In a Kondo insulator, a flat $f$ level mixes with a conduction band and opens a small indirect gap, the one that sets the activation energy of transport. We computed this gap at zero temperature for the periodic Anderson model with infinite on-site repulsion, in slave-boson mean field, and divided it by three closed formulas. All three rest on the same exponential; they differ in how they treat the chemical potential $\mu$.

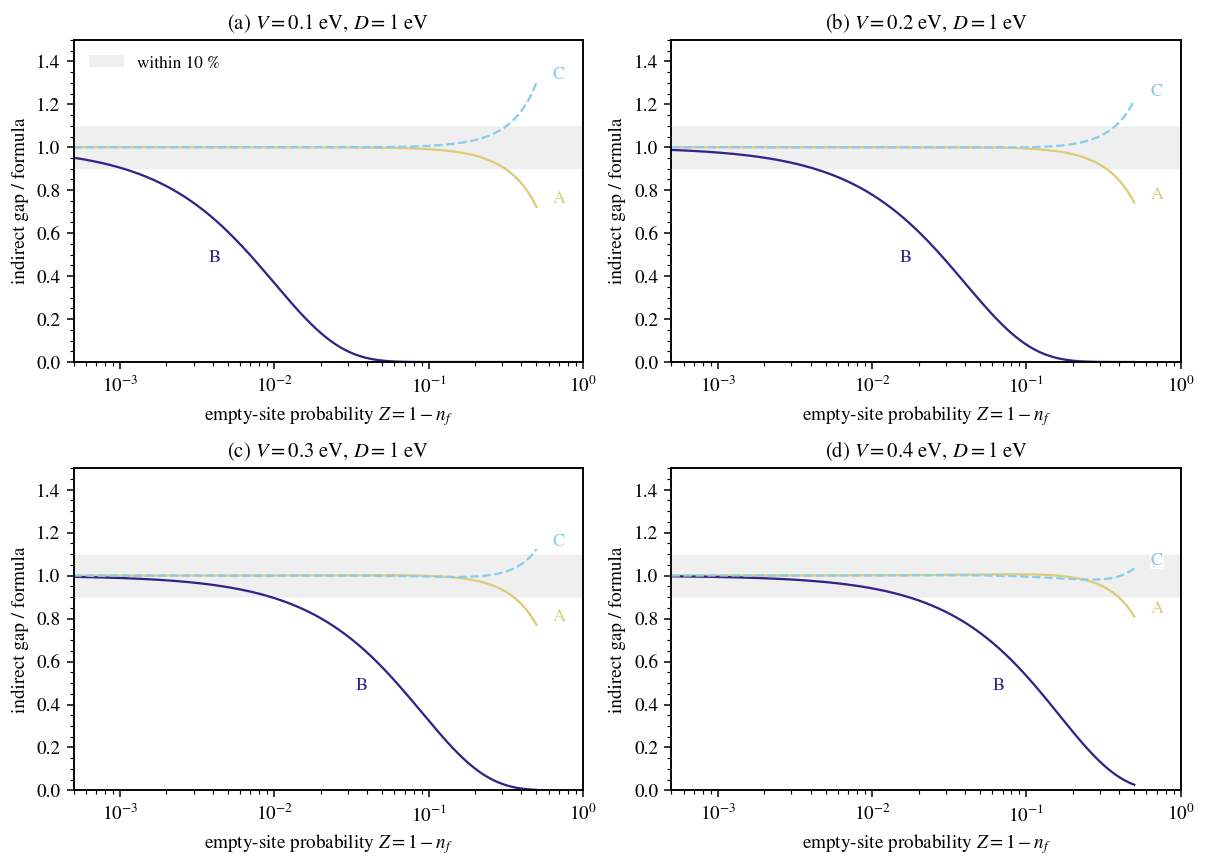

**Figure 1.** Mean-field indirect gap divided by three estimates, against the probability $Z=1-n_f$ that an $f$ site is empty ($n_f$: $f$ electrons per site). The conduction band has a constant density of states from $-D$ to $D$; $V$ is the hybridisation and $J=V^2/D$. The $f$-level energy $\varepsilon_f$, measured from the band centre, varies along each curve.
**A** (yellow): $2D\,e^{-(\mu-\varepsilon_f)/J}$, with the actual mid-gap $\mu$.
**B** (dark blue): $2D\,e^{\varepsilon_f/J}$, with $\mu$ set to zero, the band centre.
**C** (light blue, dashed): $2D\,W(\kappa e^{\varepsilon_f/J})/\kappa$, with $\kappa=(D/V)^4$ and $W$ the Lambert function, defined by $We^W=z$ for argument $z$.
Grey: agreement within 10%.

Formulas A and C stay in the grey band up to $Z\approx0.3$ in all four panels. Formula B leaves it much earlier, and earliest where the hybridisation is weakest. The cause is a small shift of $\mu$. The $Z$ electrons per site that leave the $f$ shell enter the conduction band, which offers $1/D$ states per unit energy, so $\mu\approx ZD$. B omits this shift from an exponent whose energy unit is only $J$, and its ratio should therefore fall as

$$e^{-\mu/J}\approx e^{-Z(D/V)^2}.$$

In panel (a) this predicts $e^{-1}\approx0.37$ at $Z=10^{-2}$, which can be checked on the dark blue curve. Setting the exponential to 0.9 gives the range of B: $Z\lesssim0.1\,(V/D)^2$. Between panels (a) and (d) the limit should thus move to the right by a factor of 16, and the points where B leaves the grey band do so. A nearly full $f$ shell is not enough to justify B; $Z$ must also be small compared with $(V/D)^2$.

Formula C needs no more input than B, because the Lambert function builds in the shift of $\mu$. For $V/D$ between 0.1 and 0.4 it is the practical choice up to $Z\approx0.3$. In panel (d) it remains within 10% to the end of the curve, but there it first dips below 1 and then rises above it, so errors of opposite sign partly cancel. These tolerances refer to the mean-field gap, and the prefactor 2 belongs to the constant density of states.